Equal amine reactivity in the phantom modulus of an epoxy-amine network

The result and its premises

A diamine with four N–H hydrogens (A4) cures with a diepoxide (B2). Let c be the molar concentration of diamine units in the resin, p the conversion of amine hydrogens, and r the initial ratio of amine hydrogens to epoxide groups. Each bond uses one group of each kind, so the epoxide conversion is rp.

The premises are:
• N–H reacts with epoxide and nothing else reacts.
• Finite branches contain no loops.
• The two epoxide groups of a B2 react independently and alike, and so do the two nitrogens of an A4.
• All amine hydrogens are equally reactive, whether or not the other hydrogen on the same nitrogen has reacted.
• The network is rubbery, and its shear modulus G is RT times the molar concentration of independent network loops (the phantom model).

Let F be the probability that an amine-hydrogen site, followed outward, leads to a finite branch; an unreacted site counts as finite. Past gelation, where rp² > 1/3,

F = √(1/(rp²) − 3/4) − 1/2
G₀ = cRT (1 − F)³(1 + F)

At fixed r, with gel conversion p_c = 1/√(3r), the first formula gives 1 − F ≈ 2(p − p_c)/p_c close to gelation. The modulus therefore starts as the cube of the distance past gelation.

The assumption examined here is the fourth: equal reactivity of the hydrogens.

Where it enters

Let n₀, n₁ and n₂ be the fractions of nitrogens with zero, one and two reacted hydrogens. Equal reactivity makes the two sites on a nitrogen independent, so n₂ = p². This enters when a path is followed through both nitrogens of an A4, and when the arms of each A4 that lead to the infinite network are counted.

Without the assumption, define

m = n₂/p²

Equal reactivity is the case m = 1. Counting reacted sites gives n₁ + 2n₂ = 2p for any m.

The network for general m

Let x be the probability that a formed bond, followed away from its nitrogen, leads to a finite branch. Set y = p(1 − x), the probability that a site carries an infinite arm; for m = 1 this is 1 − F.

The bond leads to a diepoxide whose other group has reacted with probability rp, independently of when the first bond formed. The path thus reaches the next nitrogen through a bond drawn at random from all bonds. The other site there has reacted with probability n₂/p = mp, so it gives no infinite arm with probability 1 − my. The second nitrogen of that A4 gives none with probability

n₀ + n₁x + n₂x² = 1 − 2y + my²

Hence

y = rp² [1 − (1 − my)(1 − 2y + my²)]

Dividing out the root y = 0 and writing w = my gives

w² − 3w + 2 + m − 1/(rp²) = 0
w = 3/2 − √(1/(rp²) + 1/4 − m)

The minus sign applies because w, the probability that the other site carries an infinite arm, cannot exceed 1. Gelation is at w = 0, which means rp²(2 + m) = 1.

Now count loops. A nitrogen has two infinite arms with probability my² and one with probability 2y(1 − my). An A4 therefore has four infinite arms with probability m²y⁴, and three with probability 4my³(1 − my). In a large network the concentration of independent loops is that of strands minus that of junctions. A junction with k ≥ 2 infinite arms brings k/2 strands and counts as one junction, so it adds k/2 − 1 loops: 1 for four arms, 1/2 for three, 0 for two. The sum is

G = cRT my³(2 − my) = cRT w³(2 − w)/m²

For m = 1 this returns G₀.

The first correction

Let a hydrogen on a secondary amine react κ times as fast as one on a primary amine, and write κ = 1 − ε. With s the time scaled by the primary rate per hydrogen, including the epoxide concentration,

dn₀/ds = −2n₀
dn₁/ds = 2n₀ − κn₁

Starting from n₀ = 1, and with z = e^(−s), the solution is

n₀ = z²
n₁ = 2(z^κ − z²)/(2 − κ)

The unreacted fraction of hydrogens is u = 1 − p = n₀ + n₁/2. To first order in ε,

u = z + ε(−z ln z − z + z²)

Inverting at fixed p gives z = u + εu(1 − u + ln u), and so

n₀ = u² + 2εu²(1 − u + ln u)

Since n₂ = n₀ + 2p − 1 = n₀ − u² + p²,

m = 1 − εb
b = 2(1 − p)² [−ln(1 − p) − p]/p²

For 0 < p < 1 the bracket is positive. A slower secondary amine (ε > 0) therefore leaves fewer doubly reacted nitrogens at the same conversion.

It remains to find how G responds to m. The quadratic gives dw/dm = 1/(3 − 2w), so

d ln G/dm = [3/w − 1/(2 − w)]/(3 − 2w) − 2/m = 2/[w(2 − w)] − 2/m

At m = 1, w = 1 − F, and this becomes 2F²/(1 − F²). The corrected modulus is

G ≈ G₀ [1 − εb · 2F²/(1 − F²)]

This holds to first order in ε at a fixed conversion past gelation. As p falls to the gel point, F tends to 1 and the factor 2F²/(1 − F²) grows without bound, while b stays finite. Close to gelation, small ε alone therefore does not ensure that the first-order result is accurate.

This loss of accuracy near the gel point is seen when the first-order fall in G, εb · 2F²/(1 − F²), is plotted against p together with the fall found by solving the rate equations for m and using the full formula for G, both for assumed values r = 1 and κ = 0.8. The two curves nearly coincide at the higher conversions and separate towards gelation. There the first-order curve crosses the line G = 0, which would mean a negative modulus, while the full solution stays below it.

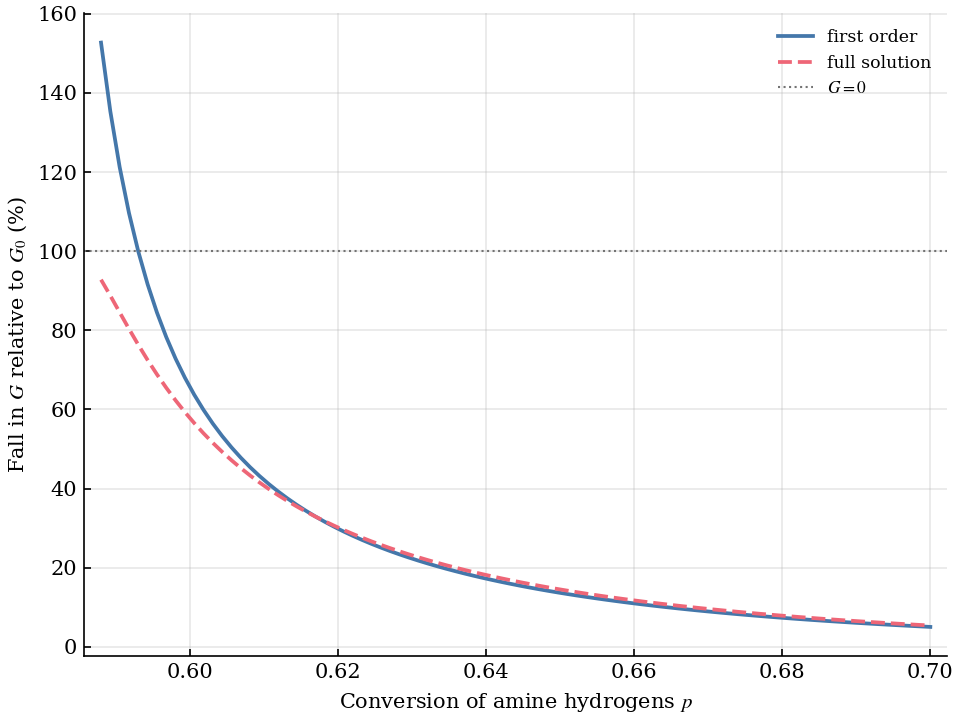

Size at p = 0.62

Take a model resin with assumed values r = 1, c = 1300 mol/m³, a test temperature of 400 K and κ = 0.8. Equal reactivity gives F = 0.861 and G₀ = 21.8 kPa. The two factors of the correction are b = 0.261 and 2F²/(1 − F²) = 5.72, so

(G − G₀)/G₀ ≈ −1.49 ε

For κ = 0.8 the first-order correction is −29.8 %, which brings the modulus to 15.3 kPa. Solving the rate equations for m without expanding, and using the full formula for G, gives 15.2 kPa.

The table repeats the comparison for two more assumed values of κ.

κ | fall in G, first order | fall in G, full solution
0.9 | 14.9 % | 15.0 %
0.8 | 29.8 % | 30.2 %
0.6 | 59.7 % | 59.8 %

The gel point shows where this sensitivity comes from. For κ = 0.8, the condition rp²(2 + m) = 1 moves the gel conversion from 0.5774 to 0.5838. The distance from gelation to p = 0.62 shrinks from 0.0426 to 0.0362, and the modulus starts as the cube of that distance. In this model, a modulus measured just past gelation therefore cannot be converted into p without a value for κ: the same conversion gives a different modulus for each κ in the table.